# Response matrices of hybrid functionals

We use atomic units, a nonrelativistic closed-shell ground state and real orbitals $\psi_p$. Indices $i,j$ label occupied orbitals, $a,b$ virtual ones and $p,q,r,s$ either kind. The Coulomb integrals are

$$(pq|rs)=\iint\frac{\psi_p(1)\psi_q(1)\,\psi_r(2)\psi_s(2)}{r_{12}}\,d1\,d2 .$$

A global hybrid with exchange fraction $c$ has

$$E_{xc}=cE_x^{\rm HF}+E_d,\qquad E_d=(1-c)E_x^{\rm DF}+E_{\rm corr}^{\rm DF},$$

where $E_x^{\rm HF}$ is the Fock exchange energy and DF marks functionals of the spin densities. PBE0 is defined by $c=1/4$ with the PBE exchange and correlation functionals.

The response is adiabatic: the ground-state functional is evaluated with the instantaneous orbitals. The kernel $f$ is the second functional derivative of $E_d$, so its exchange part contains the factor $1-c$. The symbol $(pq|f|rs)$ denotes the integral above with $f$ in place of $1/r_{12}$.

## Problem 1. The response of the operator

In spin orbitals, write the density matrix as $\gamma(1,2)=\sum_{rs}P_{rs}\psi_r(1)\psi_s(2)$. Find the first-order change of the generalised Kohn–Sham operator $F$.

**Solution.** Varying the energy with respect to the orbitals gives

$$F=h+v_H+v_d+c\hat V_x,\qquad \hat V_x(1,2)=-\frac{\gamma(1,2)}{r_{12}}.$$

Here $h$ contains the kinetic energy and nuclear attraction. The Hartree potential $v_H$ and the potential $v_d$ of $E_d$ depend on the spin densities $\gamma(1,1)$.

> **Predict.** Which term can distinguish $\delta P_{rs}$ from $\delta P_{sr}$?

Taking matrix elements of the change gives

$$\delta F_{pq}=\sum_{rs}\big[(pq|rs)+(pq|f|rs)-c\,(pr|sq)\big]\delta P_{rs}.\tag{1}$$

The first two integrals contain the product $\psi_r\psi_s$ at one point and are symmetric in $r$ and $s$. The Fock term puts these orbitals at different points, so it can distinguish the two orders.

## Problem 2. The Casida matrices

Linearise $\mathrm i\,\dot P=[F,P]$ for a free oscillation proportional to $e^{-\mathrm i\omega t}$, with $\delta P_{ai}=X_{ia}$ and $\delta P_{ia}=Y_{ia}$.

**Solution.** In the ground state, $F^0$ is diagonal with eigenvalues $\varepsilon_p$, and $P^0$ is diagonal with occupations 1 and 0. The linearised equation $\omega\,\delta P=[F^0,\delta P]+[\delta F,P^0]$ has the elements

$$\omega X_{ia}=(\varepsilon_a-\varepsilon_i)X_{ia}+\delta F_{ai},\qquad -\omega Y_{ia}=(\varepsilon_a-\varepsilon_i)Y_{ia}+\delta F_{ia}.$$

> **Predict.** Do $X_{jb}$ and $Y_{jb}$ enter $\delta F_{ai}$ with the same exchange integral?

In (1), $X_{jb}$ has $(r,s)=(b,j)$ and brings $(ab|ji)$, whereas $Y_{jb}$ has $(r,s)=(j,b)$ and brings $(aj|bi)$. Therefore

$$AX+BY=\omega X,\qquad BX+AY=-\omega Y,$$

with

$$\begin{aligned}A_{ia,jb}&=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+M_{ia,jb}-c\,(ij|ab),\\ B_{ia,jb}&=M_{ia,jb}-c\,(ib|ja),\end{aligned}\tag{2}$$

and $M_{ia,jb}=(ia|jb)+(ia|f|jb)$.

At $c=0$ these are the matrices of time-dependent density functional theory with a multiplicative potential. At $c=1$ the exchange kernel drops out. If the correlation functional is removed as well, $f=0$ and they are the time-dependent Hartree–Fock matrices.

## Problem 3. The difference $A-B$

Separate singlets from triplets and reduce the equations to an eigenproblem for $\omega^2$.

**Solution.** Consider excitations that conserve the spin projection. The two spins have equal amplitudes in a singlet and opposite amplitudes in a triplet. The Hartree term couples pairs of either spin, while the Fock terms couple pairs of the same spin. Equation (2) therefore holds for spatial orbitals, which we use from here on, with

$$\begin{aligned}M^{S}_{ia,jb}&=2(ia|jb)+(ia|f_{\uparrow\uparrow}+f_{\uparrow\downarrow}|jb),\\ M^{T}_{ia,jb}&=(ia|f_{\uparrow\uparrow}-f_{\uparrow\downarrow}|jb).\end{aligned}$$

> **Predict.** Does $A-B$ depend on the spin state?

It does not, because $M$ cancels:

$$\boxed{(A-B)_{ia,jb}=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+c\,\big[(ib|ja)-(ij|ab)\big]}\tag{3}$$

Adding and subtracting the equations for $X$ and $Y$ gives $(A+B)(X+Y)=\omega(X-Y)$ and $(A-B)(X-Y)=\omega(X+Y)$. If $A-B$ is positive definite, $Z=(A-B)^{-1/2}(X+Y)$ obeys

$$(A-B)^{1/2}(A+B)(A-B)^{1/2}Z=\omega^2Z .$$

At $c=0$ the square root is a diagonal matrix formed from the orbital gaps. For $c\ne0$, two different pairs are coupled in (3) whenever their two exchange integrals differ, and a matrix square root is required.

## Problem 4. Attraction against gap opening

For one pair $i\to a$, define $\Delta=\varepsilon_a-\varepsilon_i$, $J=(ii|aa)$ and $\kappa=(ia|ia)$. Interpret the term $-cJ$ in $A$, and compare it with the change of $\Delta$ at fixed orbitals.

**Solution.** The integral $J$ is the Coulomb energy of two non-negative densities, so $-cJ$ is an attraction between electron and hole for $c>0$. Suppose the densities are spherical, do not overlap and have centres a distance $d$ apart. Then $\psi_i\psi_a=0$, so $M=B=0$, and the shell theorem gives $\omega=\Delta-c/d$. The pair is bound by $c/d$ relative to the orbital gap.

The gap also depends on $c$. Let $v_x$ be the potential of $E_x^{\rm DF}$. At fixed orbitals $F$ changes by $c(\hat V_x-v_x)$, so

$$\Delta=\Delta_0+c\Lambda,\qquad \Lambda=\langle a|\hat V_x-v_x|a\rangle-\langle i|\hat V_x-v_x|i\rangle,\tag{4}$$

where $\Delta_0$ is the gap at $c=0$.

To evaluate $\Lambda$, take two electrons in a basis of two orbitals, omit correlation, and choose

$$E_x^{\rm DF}=-\frac12\sum_\sigma\iint\frac{n_\sigma(1)\,n_\sigma(2)}{r_{12}}\,d1\,d2,$$

with spin densities $n_\sigma$. Now $v_x$ is minus the Coulomb potential of $\psi_i^2$. Hence $\hat V_x\psi_i=v_x\psi_i$, and the occupied level does not move. For the virtual orbital, $\langle a|\hat V_x|a\rangle=-\kappa$ and $\langle a|v_x|a\rangle=-J$, so $\Lambda=J-\kappa$.

> **Predict.** How much of the opening $c(J-\kappa)$ survives in $\omega$?

None survives in this model. Equation (3) gives $A-B=\Delta-c(J-\kappa)=\Delta_0$. The kernels $f_{\uparrow\uparrow}=-(1-c)/r_{12}$ and $f_{\uparrow\downarrow}=0$ give $M=(c\pm1)\kappa$, with the upper sign for the singlet. Thus $A+B=\Delta_0\pm2\kappa$ and

$$\omega^2=\Delta_0(\Delta_0\pm2\kappa)$$

for every $c$.

## Problem 5. The $\pi\to\pi^*$ block of N₂

Model N₂ as a closed shell with its axis along $z$. In cylindrical coordinates, take a filled $\pi_u$ pair $u_x=u(\rho,z)\cos\varphi$, $u_y=u(\rho,z)\sin\varphi$, and an empty $\pi_g$ pair $g_x=g(\rho,z)\cos\varphi$, $g_y=g(\rho,z)\sin\varphi$. Restrict the response to these orbitals and find the $\Sigma_u^-$ excitation energy.

**Solution.** The excitations $u_x\to g_y$ and $u_y\to g_x$ are odd under $y\to-y$, so they decouple from the two even ones. Define

$$\begin{aligned}J&=(u_xu_x|g_yg_y),&J'&=(u_xu_y|g_yg_x),\\ \kappa&=(u_xg_y|u_xg_y),&\kappa'&=(u_xg_x|u_yg_y).\end{aligned}$$

Both odd pairs have the same orbital product, $ug\cos\varphi\sin\varphi$, so all four elements of $M$ equal one number $m$. Equation (2) becomes

$$A=\begin{pmatrix}\Delta+m-cJ&m-cJ'\\ m-cJ'&\Delta+m-cJ\end{pmatrix},\qquad B=\begin{pmatrix}m-c\kappa&m-c\kappa'\\ m-c\kappa'&m-c\kappa\end{pmatrix}.$$

The matrix $A-B$ has diagonal elements $\Delta-c(J-\kappa)$ and off-diagonal elements $c(\kappa'-J')$.

> **Predict.** Which combination of the pairs can be solved without evaluating the PBE kernel?

The vector $(1,-1)$ removes $m$. Its amplitude is proportional to $u(1)g(2)\sin(\varphi_2-\varphi_1)$. This is invariant under rotation about the axis, odd under reflection in a plane containing the axis, and odd under inversion, so it is $\Sigma_u^-$. The eigenvalues of $A$ and $B$ on this vector give

$$A_-=\Delta-c(J-J'),\qquad B_-=c(\kappa'-\kappa),\qquad \omega^2=A_-^2-B_-^2.\tag{5}$$

Since $m$ is absent, the singlet and triplet have the same energy.

## Problem 6. The gap opening in the $\pi$ shell

Evaluate (4) under three model premises. The orbitals do not change with $c$. The exchange of the $\pi$ shell alone determines $\Lambda$. The PBE exchange potential is represented by the multiplicative potential that acts on $u_x$ and $u_y$ as $\hat V_x$ does.

**Solution.** The Coulomb interaction preserves azimuthal order. The potentials of $u_x^2$ and $u_xu_y$ are therefore $W_0+W_2\cos2\varphi$ and $W_2\sin2\varphi$, where $W_0$ and $W_2$ depend on $\rho$ and $z$. Then

$$\hat V_xu_x=-u_x(W_0+W_2\cos2\varphi)-u_yW_2\sin2\varphi=-(W_0+W_2)\,u_x,$$

and likewise for $u_y$. Thus $v_x=-(W_0+W_2)$, and the occupied level stays fixed.

With $w_n=\langle g_y|W_n|g_y\rangle$, integration over $\varphi$ gives $J=w_0-w_2/2$ and $J'=w_2/2$. Hence $\langle g_y|v_x|g_y\rangle=-(J+3J')$.

The same angular integrals give $(u_yg_y|u_yg_y)=\kappa'+2\kappa$. Adding the exchange $\kappa$ with $u_x$ yields $\langle g_y|\hat V_x|g_y\rangle=-(\kappa'+3\kappa)$, so

$$\Lambda=J+3J'-\kappa'-3\kappa.$$

> **Predict.** Which integral disappears when this is inserted in (5)?

The direct integral $J$ cancels between the gap and the attraction:

$$\omega^2=\big[\Delta_0+c(4J'-2\kappa'-2\kappa)\big]\big[\Delta_0+4c(J'-\kappa)\big].\tag{6}$$

## Problem 7. N₂ with the PBE0 exchange fraction

Assume a bond length $R$ of 2.1 bohr and a gap $\Delta_0$ of 10 eV. On the nuclei, at $\mathbf R_\pm$, place normalised Gaussians $p_\pm\propto x\,e^{-\alpha|\mathbf r-\mathbf R_\pm|^2}$ and their $y$ partners, with an assumed exponent $\alpha$ of 0.5 bohr⁻². Find $A-B$ and the $\Sigma_u^-$ energy of this model at $c=1/4$, and compare with $c=0$ and $c=1$.

**Solution.** The overlap is $S=e^{-\alpha R^2/2}$, and the orbitals are

$$u_x=\frac{p_++p_-}{\sqrt{2(1+S)}},\qquad g_x=\frac{p_+-p_-}{\sqrt{2(1-S)}}.$$

The product $p_+p_-$ is $S$ times a one-centre product placed at the bond midpoint. One-centre products of types $xx$ and $xy$ have the Fourier transforms $(1-k_x^2/4\alpha)e^{-k^2/8\alpha}$ and $-(k_xk_y/4\alpha)e^{-k^2/8\alpha}$.

Let $G_1(d)$ be the Coulomb integral between an $xx$ and a $yy$ product a distance $d$ apart on the axis, and $G_2(d)$ that between two $xy$ products. Use the Coulomb transform $4\pi/k^2$ and the identity

$$\frac{e^{-k^2/4\alpha}}{k^2}=\int_0^1\frac{e^{-k^2/(4\alpha t^2)}}{2\alpha t^3}\,dt .$$

The integrals over $\mathbf k$ are then Gaussian and leave

$$G_n(d)=2\sqrt{\frac\alpha\pi}\int_0^1Q_n(t)\,e^{-\alpha d^2t^2}dt,\qquad Q_1=\Big(1-\frac{t^2}2\Big)^2,\quad Q_2=\frac{t^4}4 .$$

On expanding the orbitals, the terms at distance $R/2$ cancel:

$$J=\frac{(1-2S^2)G_1(0)+G_1(R)}{2(1-S^2)},\qquad \kappa'=\frac{G_1(0)-G_1(R)}{2(1-S^2)}.$$

Replacing $G_1$ by $G_2$ turns these expressions into $J'$ and $\kappa$, respectively. The values are $J$ = 12.69 eV, $J'$ = 0.62 eV, $\kappa$ = 0.47 eV and $\kappa'$ = 2.87 eV, so $\Lambda$ = 10.28 eV.

> **Predict.** The orbital gap grows with $c$. Does the excitation energy follow it?

Equations (3), (4) and (6) give the following energies in eV.

| $c$ | Gap $\Delta$ | Diagonal of $A-B$ | Off-diagonal of $A-B$ | $\omega(\Sigma_u^-)$ |
|---|---|---|---|---|
| 0 | 10.00 | 10.00 | 0 | 10.00 |
| 1/4 | 12.57 | 9.51 | 0.56 | 9.53 |
| 1 | 20.28 | 8.05 | 2.25 | 7.84 |

In each row the diagonal element exceeds the magnitude of the off-diagonal one, so this block of $A-B$ is positive definite. From row to row the gap rises while the excitation energy falls.

At the PBE0 fraction the gap opens by 2.57 eV, and the electron–hole attraction $-cJ$ takes back 3.17 eV. The coupling $cJ'$ between the pairs adds 0.15 eV, and $B_-$ lowers the result by 0.019 eV. The model's $\Sigma_u^-$ excitation thus lies at 9.53 eV, which is 3.04 eV below its orbital gap. It is 0.47 eV below the $c=0$ value, a shift of less than a quarter of the gap opening.

The energies $\Delta$, $\Delta-cJ$ and $\omega(\Sigma_u^-)$ are plotted against $c$ at fixed orbitals, with $R$ = 2.1 bohr, $\alpha$ = 0.5 bohr⁻² and $\Delta_0$ = 10 eV. The gap rises with slope $\Lambda$ = 10.28 eV, but $J$ = 12.69 eV is larger, so $\Delta-cJ$ falls. The excitation energy (6) stays close to this falling line, reaching 7.84 eV at $c=1$, where the gap is 20.28 eV.

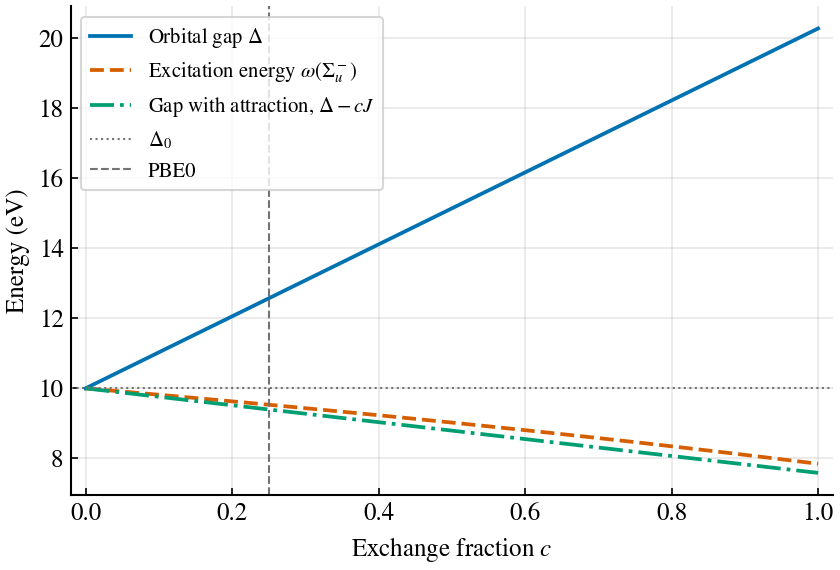

